\section*{Condition number of an even-tempered overlap matrix}

\subsection*{Definitions and statement}

An even-tempered shell consists of $N$ primitive Gaussians on one centre. They share one normalised spherical harmonic $Y$ of degree $l$, and their exponents form a geometric progression:
\begin{equation}
\chi_k=R_k(r)\,Y,\qquad
R_k(r)=\left[\frac{2(2\zeta_k)^p}{\Gamma(p)}\right]^{1/2} r^l e^{-\zeta_k r^2},\qquad
\zeta_k=\zeta_0\beta^k .
\label{eq:basis}
\end{equation}
Here $k=0,\dots,N-1$, $\zeta_0>0$ and $\beta>1$, and we write $p=l+\tfrac32$ and $h=\ln\beta$. Each $\chi_k$ has unit norm, because
\begin{equation}
\int_0^\infty r^{2l+2}e^{-\zeta r^2}\,dr=\frac{\Gamma(p)}{2\zeta^p}.
\label{eq:gauss}
\end{equation}

The overlap matrix is $S_{jk}=\langle\chi_j|\chi_k\rangle$. For $\Psi=\sum_k c_k\chi_k$ the squared norm is $\|\Psi\|^2=c^\dagger Sc$. By Rayleigh's principle the lowest and highest eigenvalues, $\lambda_{\min}$ and $\lambda_{\max}$, are the minimum and maximum of $c^\dagger Sc$ over vectors with $c^\dagger c=1$. The condition number is $\kappa_N=\lambda_{\max}/\lambda_{\min}$. A vector for $N$ functions, extended by a zero, is a vector for $N+1$ functions with the same value of $c^\dagger Sc$. Hence $\lambda_{\min}$ cannot rise, and $\lambda_{\max}$ cannot fall, as $N$ grows.

To a coefficient vector we attach the trigonometric polynomial
\begin{equation}
C(\theta)=\sum_{k=0}^{N-1}c_k e^{ik\theta},\qquad
\frac1{2\pi}\int_{-\pi}^{\pi}|C(\theta)|^2\,d\theta=c^\dagger c .
\label{eq:parseval}
\end{equation}
We call $S$ a Toeplitz matrix with symbol $f$ if $S_{jk}=(2\pi)^{-1}\int_{-\pi}^{\pi}f(\theta)e^{i(k-j)\theta}d\theta$. Fourier transforms on the line follow the convention $\hat u(w)=\int_{-\infty}^{\infty}u(x)e^{-iwx}dx$.

The result is expressed through the function
\begin{equation}
G(w)=\frac{2^p\,|\Gamma(p/2+iw)|^2}{\Gamma(p)}
=G(0)\prod_{n=0}^{\infty}\frac{a_n^2}{a_n^2+w^2},\qquad a_n=n+\frac p2 ,
\label{eq:G}
\end{equation}
where the second form is the Weierstrass product of the gamma function. The product shows that $G$ is positive and even, decreases strictly for $w>0$, and is bounded by $G(0)/(1+4w^2/p^2)$. The series
\begin{equation}
F(\theta)=\frac1h\sum_{m=-\infty}^{\infty}G\!\left(\frac{\theta+2\pi m}{h}\right)
\label{eq:F}
\end{equation}
therefore converges uniformly on $[-\pi,\pi]$ to a positive, continuous, even function of period $2\pi$.

We shall prove that $S$ is a Toeplitz matrix with symbol $F$, that its eigenvalues lie between $F(\pi)$ and $F(0)$, and that
\begin{equation}
\lim_{N\to\infty}\lambda_{\min}=F(\pi)=\frac2h\sum_{m=0}^{\infty}G\!\left(\frac{(2m+1)\pi}{h}\right),
\label{eq:lmin}
\end{equation}
\begin{equation}
\lim_{N\to\infty}\lambda_{\max}=F(0)=\frac1h\left[G(0)+2\sum_{m=1}^{\infty}G\!\left(\frac{2\pi m}{h}\right)\right].
\label{eq:lmax}
\end{equation}
For small $h$ the first of these limits reduces to its leading term $(2/h)G(\pi/h)$, and the limiting condition number $\kappa_\infty=F(0)/F(\pi)$ grows as $h^{p-1}e^{\pi^2/h}$. The first derivation starts from the matrix elements. The second starts from the basis functions and evaluates no overlap integral between them.

\subsection*{First derivation: matrix elements and Poisson summation}

\paragraph{The matrix and its symbol.}
Equation~\eqref{eq:gauss} with $\zeta=\zeta_j+\zeta_k$ gives
\begin{equation}
S_{jk}=\left(\frac{2\sqrt{\zeta_j\zeta_k}}{\zeta_j+\zeta_k}\right)^{p}
=\sigma\big((k-j)h\big),\qquad
\sigma(x)=\operatorname{sech}^p\frac x2 .
\label{eq:overlap}
\end{equation}
The exponent $\zeta_0$ has cancelled, and the element depends on its indices through their difference. The numbers $s_n=\sigma(nh)$ obey $0<s_n\le 2^pe^{-p|n|h/2}$, so the series
\begin{equation}
f(\theta)=\sum_{n=-\infty}^{\infty}s_ne^{-in\theta}=1+2\sum_{n=1}^{\infty}s_n\cos n\theta
\label{eq:symbol}
\end{equation}
converges absolutely. Its Fourier coefficients are the $s_n$, so $f$ is the symbol of $S$, and
\begin{equation}
c^\dagger Sc=\sum_{j,k}c_j^*c_k\,s_{k-j}=\frac1{2\pi}\int_{-\pi}^{\pi}f(\theta)\,|C(\theta)|^2\,d\theta .
\label{eq:form1}
\end{equation}
Together with Eq.~\eqref{eq:parseval}, this places every eigenvalue between the minimum and the maximum of $f$.

To show that both bounds are approached, take the unit vector $c_k=N^{-1/2}e^{-ik\theta_0}$. There are $N-|n|$ index pairs with $k-j=n$, so
\begin{equation}
c^\dagger Sc=\sum_{|n|<N}\left(1-\frac{|n|}{N}\right)s_ne^{-in\theta_0}.
\label{eq:cesaro}
\end{equation}
This differs from $f(\theta_0)$ by at most $N^{-1}\sum_n|n|s_n$, which tends to zero. Choosing $\theta_0$ at a minimum or a maximum of $f$ proves that $\lambda_{\min}\to\min f$ and $\lambda_{\max}\to\max f$.

\paragraph{Resummation.}
At $\theta=\pi$ the series~\eqref{eq:symbol} alternates in sign. We convert it into a series of positive terms by means of the Fourier transform of $\sigma$. The substitution $t=e^x$ turns $\operatorname{sech}(x/2)$ into $2\sqrt t/(1+t)$ and the transform into Euler's beta integral:
\begin{equation}
\hat\sigma(w)=2^p\int_0^\infty\frac{t^{p/2-iw-1}}{(1+t)^p}\,dt
=2^p\,\frac{\Gamma(p/2-iw)\,\Gamma(p/2+iw)}{\Gamma(p)}=G(w).
\label{eq:sigmahat}
\end{equation}
Both $\sigma$ and $G$ are continuous and fall at least as fast as the inverse square of their arguments. Poisson's summation formula therefore applies:
\begin{equation}
\sum_{n=-\infty}^{\infty}\sigma(nh)\,e^{-in\theta}
=\frac1h\sum_{m=-\infty}^{\infty}\hat\sigma\!\left(\frac{\theta+2\pi m}{h}\right).
\label{eq:poisson}
\end{equation}
The left side is $f$ and the right side is $F$, so $F$ is the symbol of $S$.

\paragraph{Position of the extrema.}
Each factor of the product~\eqref{eq:G} is a superposition of Gaussians in $w$ with positive weight:
\begin{equation}
\frac{a_n^2}{a_n^2+w^2}=\int_0^\infty a_n^2\,e^{-a_n^2t}\,e^{-tw^2}\,dt .
\label{eq:mixture}
\end{equation}
A product of such Gaussians is again a Gaussian. The product truncated after $M\ge1$ factors, which we call $G_M$, is thus also a superposition of functions $e^{-tw^2}$ with positive weight. For a single one of these functions, Poisson's formula followed by Jacobi's triple product gives, with $q=e^{-h^2/(4t)}$,
\begin{equation}
\begin{aligned}
\frac1h\sum_{m=-\infty}^{\infty}e^{-t(\theta+2\pi m)^2/h^2}
&=\frac1{\sqrt{4\pi t}}\sum_{n=-\infty}^{\infty}q^{n^2}e^{-in\theta}\\
&=\frac1{\sqrt{4\pi t}}\prod_{n=1}^{\infty}\big(1-q^{2n}\big)\big(1+2q^{2n-1}\cos\theta+q^{4n-2}\big).
\end{aligned}
\label{eq:jacobi}
\end{equation}
Since $0<q<1$, each factor containing $\theta$ is at least $(1-q^{2n-1})^2>0$ and decreases as $\theta$ runs from $0$ to $\pi$. The whole product decreases on that interval, and integration over $t$ with a positive weight preserves this property.

The series~\eqref{eq:F} formed with $G_M$ in place of $G$ therefore decreases on $[0,\pi]$. As $M\to\infty$, $G_M$ tends to $G$ while staying below $G_1$, whose series converges. By dominated convergence $F$ is non-increasing on $[0,\pi]$. Being even and periodic, it has its maximum at $0$ and its minimum at $\pi$. At $\theta=\pi$ the terms $m$ and $-m-1$ of Eq.~\eqref{eq:F} are equal, and at $\theta=0$ the terms $m$ and $-m$ are equal. Collecting them gives Eqs.~\eqref{eq:lmin} and~\eqref{eq:lmax} for every $\beta>1$.

\paragraph{Small $h$.}
At fixed $p$ and for $w\to+\infty$, Stirling's formula gives
\begin{equation}
G(w)=\frac{2^{p+1}\pi}{\Gamma(p)}\,w^{p-1}e^{-\pi w}\left[1+O(w^{-2})\right].
\label{eq:stirling}
\end{equation}
The ratio of $G(w)$ to $w^{p-1}e^{-\pi w}$ consequently lies between two positive constants for $w\ge1$. For $h\le\pi$, term $m$ of Eq.~\eqref{eq:lmin} divided by the first term is then at most a constant times $(2m+1)^{p-1}e^{-2\pi^2m/h}$. In Eq.~\eqref{eq:lmax} the corresponding bound is a constant times $(m/h)^{p-1}e^{-2\pi^2m/h}$. Summing over $m\ge1$, we find for $h\to0$
\begin{equation}
\begin{aligned}
F(\pi)&=\frac2h\,G\!\left(\frac\pi h\right)\left[1+O\big(e^{-2\pi^2/h}\big)\right],\\
F(0)&=\frac{G(0)}{h}\left[1+O\big(h^{1-p}e^{-2\pi^2/h}\big)\right].
\end{aligned}
\label{eq:leading}
\end{equation}
The leading part of the quotient is $G(0)/[2G(\pi/h)]$. Inserting $G(0)=2^p\Gamma(p/2)^2/\Gamma(p)$ and Eq.~\eqref{eq:stirling} at $w=\pi/h$ yields
\begin{equation}
\kappa_\infty=\kappa_{\rm as}\left[1+O(h^2)\right],\qquad
\kappa_{\rm as}=\frac{\Gamma(p/2)^2}{4\pi}\left(\frac{\ln\beta}{\pi}\right)^{p-1}\exp\!\left(\frac{\pi^2}{\ln\beta}\right).
\label{eq:kappa}
\end{equation}

\subsection*{Second derivation: scale invariance and the Mellin transform}

\paragraph{Scaling as translation.}
The functions~\eqref{eq:basis} are scaled copies of one another. Introduce the coordinate $y=\ln(\zeta_0r^2)$, for which $dr=\tfrac12r\,dy$, and represent a radial function $R(r)$ by $(r^3/2)^{1/2}R(r)$. This map preserves norms and scalar products, because $r^2dr=\tfrac12r^3dy$. Using $l+\tfrac32=p$ and $\zeta_kr^2=e^{y+kh}$, we obtain
\begin{equation}
\left(\frac{r^3}{2}\right)^{1/2}R_k(r)=u(y+kh),\qquad
u(y)=\left[\frac{2^p}{\Gamma(p)}\right]^{1/2}\exp\!\left(\frac{py}{2}-e^y\right).
\label{eq:u}
\end{equation}
The basis has become a row of translates of the single function $u$, with spacing $h$.

A Fourier transform in $y$, which is a Mellin transform in $r^2$, turns these translations into phase factors. With $t=e^y$ the transform of $u$ is Euler's integral for the gamma function:
\begin{equation}
\hat u(w)=\left[\frac{2^p}{\Gamma(p)}\right]^{1/2}\int_0^\infty t^{p/2-iw-1}e^{-t}\,dt
=\left[\frac{2^p}{\Gamma(p)}\right]^{1/2}\Gamma\!\left(\frac p2-iw\right).
\label{eq:uhat}
\end{equation}
Thus $|\hat u(w)|^2=G(w)$: the function $G/(2\pi)$ is the distribution of one normalised Gaussian over the wave number $w$ conjugate to $y$.

\paragraph{The norm of a linear combination.}
The translate $u(y+kh)$ has the transform $e^{ikhw}\hat u(w)$, so the transform representing $\Psi$ is $C(hw)\hat u(w)$. Plancherel's theorem gives
\begin{equation}
\|\Psi\|^2=\frac1{2\pi}\int_{-\infty}^{\infty}|C(hw)|^2\,G(w)\,dw .
\label{eq:plancherel}
\end{equation}
The factor $|C(hw)|^2$ has period $2\pi/h$ in $w$. Cut the axis into intervals of that length, and in interval $m$ put $w=(\theta+2\pi m)/h$ with $-\pi\le\theta<\pi$. The integrand is non-negative, so the sum over $m$ may be taken under the integral:
\begin{equation}
\|\Psi\|^2=\frac1{2\pi}\int_{-\pi}^{\pi}|C(\theta)|^2\,F(\theta)\,d\theta .
\label{eq:form2}
\end{equation}
This holds for every $c$, and comparison of the coefficients of $c_j^*c_k$ shows that $S$ is a Toeplitz matrix with symbol $F$. For a unit vector, $|C|^2/(2\pi)$ is a probability density by Eq.~\eqref{eq:parseval}, and $\|\Psi\|^2$ is the mean of $F$ in that density. All eigenvalues therefore lie between the extrema of $F$.

\paragraph{Wave packets.}
The density can be concentrated at any angle $\theta_0$ by the choice
\begin{equation}
c_k=b_ke^{-ik\theta_0},\qquad
b_k=\sqrt{\frac2{N+1}}\,\sin\frac{(k+1)\pi}{N+1}.
\label{eq:packet}
\end{equation}
The $b_k$ are positive, their squares sum to one, and they satisfy $b_{k-1}+b_{k+1}=2b_k\cos[\pi/(N+1)]$ with $b_{-1}=b_N=0$. Multiplying this relation by $b_k$ and summing gives
\begin{equation}
\frac1{2\pi}\int_{-\pi}^{\pi}|C(\theta)|^2\cos(\theta-\theta_0)\,d\theta
=\sum_{k=0}^{N-2}b_kb_{k+1}=\cos\frac{\pi}{N+1}.
\label{eq:spread}
\end{equation}
Because $F$ is continuous and periodic, for each $\varepsilon>0$ there is a constant $L$ such that $|F(\theta)-F(\theta_0)|\le\varepsilon+L[1-\cos(\theta-\theta_0)]$ for all $\theta$. Averaging this inequality gives
\begin{equation}
\Big|\,\|\Psi\|^2-F(\theta_0)\Big|\le\varepsilon+L\left(1-\cos\frac{\pi}{N+1}\right).
\label{eq:concentrate}
\end{equation}
The squared norm of the packet thus tends to $F(\theta_0)$ as $N\to\infty$, and the extreme eigenvalues tend to the extrema of $F$.

The packets also locate the maximum. The radial functions are positive, so at every radius $|\sum_kb_ke^{-ik\theta_0}R_k|\le\sum_kb_kR_k$. No packet has a larger norm than the one with $\theta_0=0$, and in the limit $F(\theta_0)\le F(0)$.

\paragraph{The minimum from convexity.}
Logarithmic differentiation of the product~\eqref{eq:G} gives
\begin{equation}
\frac{G'(w)}{G(w)}=-2w\Lambda(w),\qquad \Lambda(w)=\sum_{n=0}^{\infty}\frac1{a_n^2+w^2}.
\label{eq:logder}
\end{equation}
For $w>0$ the derivative $\Lambda'$ is negative, so a second differentiation yields
\begin{equation}
\frac{G''}{G}=4w^2\Lambda^2-2\Lambda-2w\Lambda'>2\Lambda\,(2w^2\Lambda-1).
\label{eq:convex}
\end{equation}
When $w\ge p/2$, the term $n=0$ contributes at least $\tfrac{1}{2}$ to $w^2\Lambda$. Hence $G$ is convex for $w\ge p/2$.

For $0\le\theta\le\pi$ put $v=(\pi-\theta)/h$ and $w_m=(2m+1)\pi/h$, so that $0\le v\le w_0$. Since $G$ is even, the terms of Eq.~\eqref{eq:F} can be paired:
\begin{equation}
F(\theta)=\frac1h\sum_{m=0}^{\infty}\big[G(w_m-v)+G(w_m+v)\big].
\label{eq:pairs}
\end{equation}
We now suppose that $h$ is small enough for
\begin{equation}
2G(\pi/h)\le G(p/2).
\label{eq:condition}
\end{equation}
As $G$ decreases to zero, this is a condition $h\le h_*$, with $h_*$ fixed by equality, and it implies $w_0>p/2$.

For $m\ge1$ both arguments in Eq.~\eqref{eq:pairs} are at least $2w_0$ and lie in the convex region, so the bracket is at least $2G(w_m)$. The same argument covers $m=0$ when $w_0-v\ge p/2$. In the remaining case, $w_0-v<p/2$, the first term of the bracket already exceeds $G(p/2)$, which is at least $2G(w_0)$. Every bracket is therefore smallest at $v=0$, and $F(\theta)\ge F(\pi)$. This establishes Eqs.~\eqref{eq:lmin} and~\eqref{eq:lmax} under condition~\eqref{eq:condition}.

The packet that attains the lower limit has $\theta_0=\pi$, so its coefficients alternate in sign. In Eq.~\eqref{eq:plancherel} it selects the wave numbers $\pm\pi/h,\pm3\pi/h,\dots$. The two wave numbers $\pm\pi/h$ carry equal weight, which accounts for the factor of two in $(2/h)G(\pi/h)$.

\paragraph{The decay rate.}
The behaviour of $G$ at large $w$ follows from Eq.~\eqref{eq:logder}. The sum $2w\Lambda$ is the midpoint rule, with unit step, for the integral of $\varphi(x)=2w/(x^2+w^2)$ from $(p-1)/2$ to infinity. The error of that rule is at most $\tfrac18\int|\varphi''|\,dx$, and the substitution $x=w\xi$ shows this to be $O(w^{-2})$. Therefore
\begin{equation}
-\frac{G'}{G}=\pi-2\arctan\frac{p-1}{2w}+O(w^{-2})=\pi-\frac{p-1}{w}+O(w^{-2}).
\label{eq:rate}
\end{equation}
The remainder is integrable at infinity, so integration gives
\begin{equation}
G(w)=K_p\,w^{p-1}e^{-\pi w}\left[1+O(w^{-1})\right]
\label{eq:decay}
\end{equation}
with a positive constant $K_p$. Successive arguments in Eqs.~\eqref{eq:lmin} and~\eqref{eq:lmax} differ by $2\pi/h$, so each further term carries a further factor $e^{-2\pi^2/h}$, apart from powers. The first terms dominate as $h\to0$, and
\begin{equation}
\kappa_\infty=\frac{1}{2}\frac{G(0)}{K_p}\left(\frac h\pi\right)^{p-1}e^{\pi^2/h}\left[1+O(h)\right].
\label{eq:kappa2}
\end{equation}
This has the exponent and the power of Eq.~\eqref{eq:kappa}. The exponent $\pi^2/h$ is the product of the decay rate $\pi$ of $G$ and the wave number $\pi/h$ of an alternating sequence with spacing $h$.

\subsection*{What each route assumes}

Both routes take uncontracted Gaussians of unit norm, on one centre, with one angular factor and a constant ratio of exponents. Both use Rayleigh's principle and the product~\eqref{eq:G}, and neither uses a conclusion of the other. In both, $N\to\infty$ is taken at fixed $h$, and $h\to0$ afterwards at fixed $l$. At finite $N$ the conclusion is the bound $\kappa_N\le\kappa_\infty$, which holds for every $\zeta_0$.

The first route needs the closed form~\eqref{eq:overlap} of the matrix elements, and enough decay of $\sigma$ and its transform for Poisson's formula. It locates the extrema by writing the truncated products $G_M$ as positive superpositions of Gaussians. That argument puts no restriction on $\beta>1$, and it shows that the symbol is monotonic on $[0,\pi]$. Stirling's formula then supplies the prefactor in Eq.~\eqref{eq:kappa} and the relative remainder $O(h^2)$.

The second route needs the basis functions to be scaled copies of one square-integrable function. Its steps from Eq.~\eqref{eq:plancherel} to Eq.~\eqref{eq:concentrate} hold for any such family, with $|\hat u|^2$ in place of $G$, provided the folded sum $F$ is continuous. It locates the maximum from the positivity of the radial functions. It locates the minimum from convexity, at the price of condition~\eqref{eq:condition}, which is sufficient and, by the first route, not necessary. It obtains the exponent and the power without Stirling's formula and leaves $K_p$ unevaluated; comparison with Eq.~\eqref{eq:stirling} gives $K_p=2^{p+1}\pi/\Gamma(p)$.

\subsection*{$s$ Gaussians with $\beta=2$}

For $l=0$ and $\beta=2$ we have $p=\tfrac32$, $h=0.6931$ and $\pi/h=4.532$. Neighbouring functions have the overlap $s_1=0.9155$. Condition~\eqref{eq:condition} is met, since $2G(\pi/h)=5.59 \times 10^{-5}$ and $G(p/2)=1.59$. For $s$ functions it holds up to $\beta=e^{h_*}=21.4$.

Equations~\eqref{eq:lmin} and~\eqref{eq:lmax} give
\begin{equation}
F(\pi)=8.061 \times 10^{-5},\qquad F(0)=6.914,\qquad \kappa_\infty=8.578 \times 10^{4}.
\label{eq:numbers}
\end{equation}
Direct summation of the series~\eqref{eq:symbol} at $\theta=\pi$ gives $8.061 \times 10^{-5}$, in agreement. The terms with $m\ge1$ add a fraction $7.4 \times 10^{-13}$ to $(2/h)G(\pi/h)$ and a fraction $1.1 \times 10^{-11}$ to $G(0)/h$. For a normalised $\Psi$ the lower bound on the spectrum implies $c^\dagger c\le1/F(\pi)$, so no expansion coefficient exceeds $111.4$ in modulus, whatever the number of functions.

Numerical diagonalisation of the matrix~\eqref{eq:overlap} shows the approach to the limits:
\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & $\lambda_{\min}$ & $\lambda_{\max}$ & $\kappa_N$ & $\kappa_N/\kappa_\infty$\\
\hline
$10$ & $2.32 \times 10^{-4}$ & $5.40$ & $2.32 \times 10^{4}$ & $0.271$\\
$20$ & $1.06 \times 10^{-4}$ & $6.34$ & $5.98 \times 10^{4}$ & $0.697$\\
$40$ & $8.60 \times 10^{-5}$ & $6.73$ & $7.83 \times 10^{4}$ & $0.913$\\
$80$ & $8.19 \times 10^{-5}$ & $6.86$ & $8.38 \times 10^{4}$ & $0.977$\\
$\infty$ & $8.06 \times 10^{-5}$ & $6.91$ & $8.58 \times 10^{4}$ & $1$\\
\hline
\end{tabular}
\end{center}
The lowest eigenvalue falls towards $F(\pi)$, the highest rises towards $F(0)$, and $\kappa_N$ stays below $\kappa_\infty$.

The exponent ratio $\beta$ is varied in the figure, which shows, for $l=0$ and on a logarithmic scale, the limit $\kappa_\infty$, its asymptotic form $\kappa_{\rm as}$ from Eq.~\eqref{eq:kappa}, and $\kappa_N$ for $N=10$ and $N=20$. The limit rises steeply as $\beta$ decreases, and on this scale $\kappa_{\rm as}$ cannot be told apart from it. The finite sets stay below $\kappa_\infty$ throughout and fall further short of it the more closely the exponents are spaced.

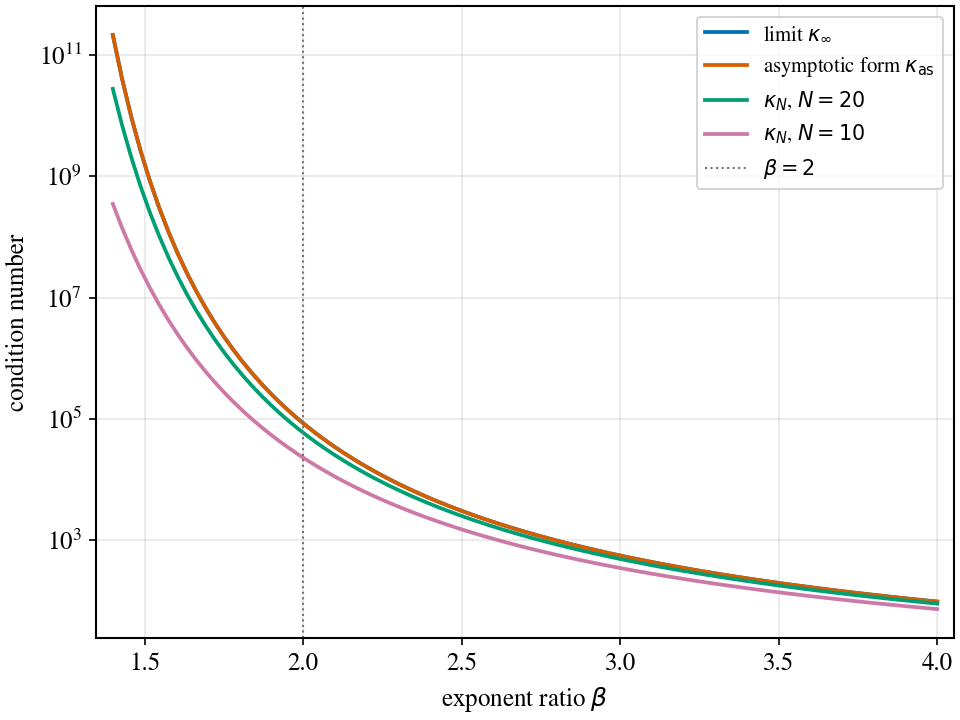

For $s$ functions Eq.~\eqref{eq:kappa} reads
\begin{equation}
\kappa_{\rm as}=\frac{\Gamma(3/4)^2}{4\pi^{3/2}}\,\sqrt{\ln\beta}\;\exp\!\left(\frac{\pi^2}{\ln\beta}\right).
\label{eq:kappas}
\end{equation}
At $\beta=2$ this equals $8.571 \times 10^{4}$, which is $0.077$ per cent below $\kappa_\infty$. Inserting a new exponent at the geometric mean of each neighbouring pair halves $h$ and, by Eq.~\eqref{eq:kappa}, multiplies $\kappa_{\rm as}$ by $2^{1-p}e^{\pi^2/h}$, where $h$ is the original spacing. Starting from $\beta=2$ this factor is $1.08 \times 10^{6}$, and the refined set, with $\beta=1.414$, has $\kappa_\infty=9.26 \times 10^{10}$.